# Choosing the chiral constant for edge tilt and wall energy

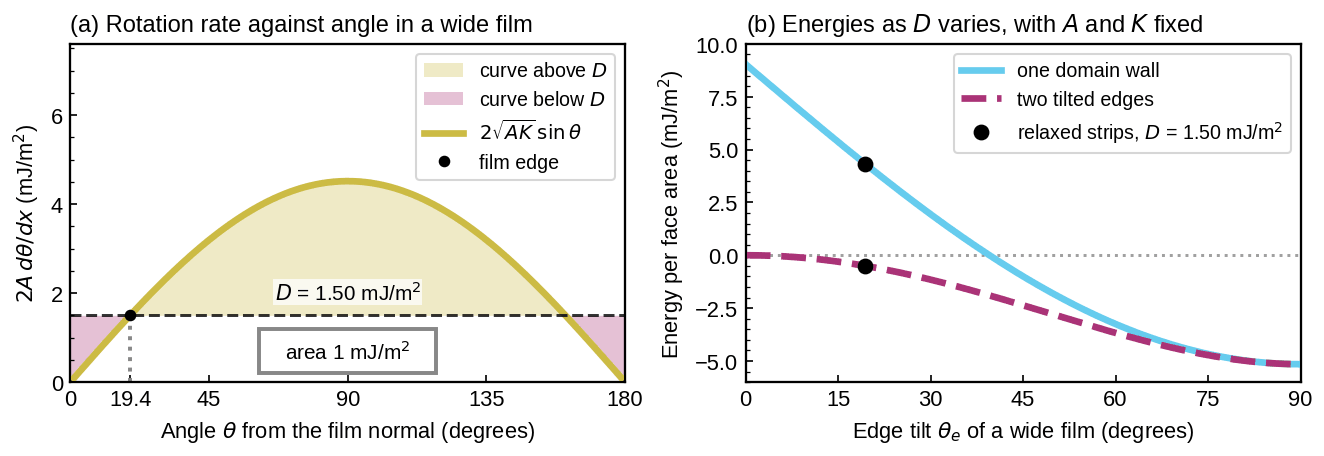

**Need.** A wide, perpendicularly magnetized film, modelled on nanometre-thick cobalt on platinum, must show an edge tilt of at least 15° in magnetic imaging. Its local wall energy, obtained from domain spacing with nonlocal stray fields modelled separately, must be at least 2.5 mJ/m² of wall face. The interface sets the chiral constant $D$; exchange stiffness $A$ and effective anisotropy $K$ stay as drawn. Choose $D$.

**Choice.** In (b), follow the 2.5 mJ/m² level to the blue curve and drop to the angle axis: this is the largest tilt allowed. A design tilt of 24° lies inside it. In (a), the yellow curve at 24° gives the choice, **$D\approx1.8$ mJ/m²**.

**Wall margin.** Above 24°, the blue curve stands at about 3.3 mJ/m², leaving 0.8 mJ/m² to spare.

**Tilt margin.** The curves treat magnetostatics locally. At $D=1.50$ mJ/m², the full dipolar interaction of a 60 nm strip lowered the tilt by 22%. If the same fraction holds here, imaging should find about 19°, still 4° above the need.

**Linking the measurements.** Correct an imaged tilt for this loss before using it to predict the local wall energy. Entered directly in (b), 19° would overstate that energy by about 1 mJ/m², more than the whole wall margin.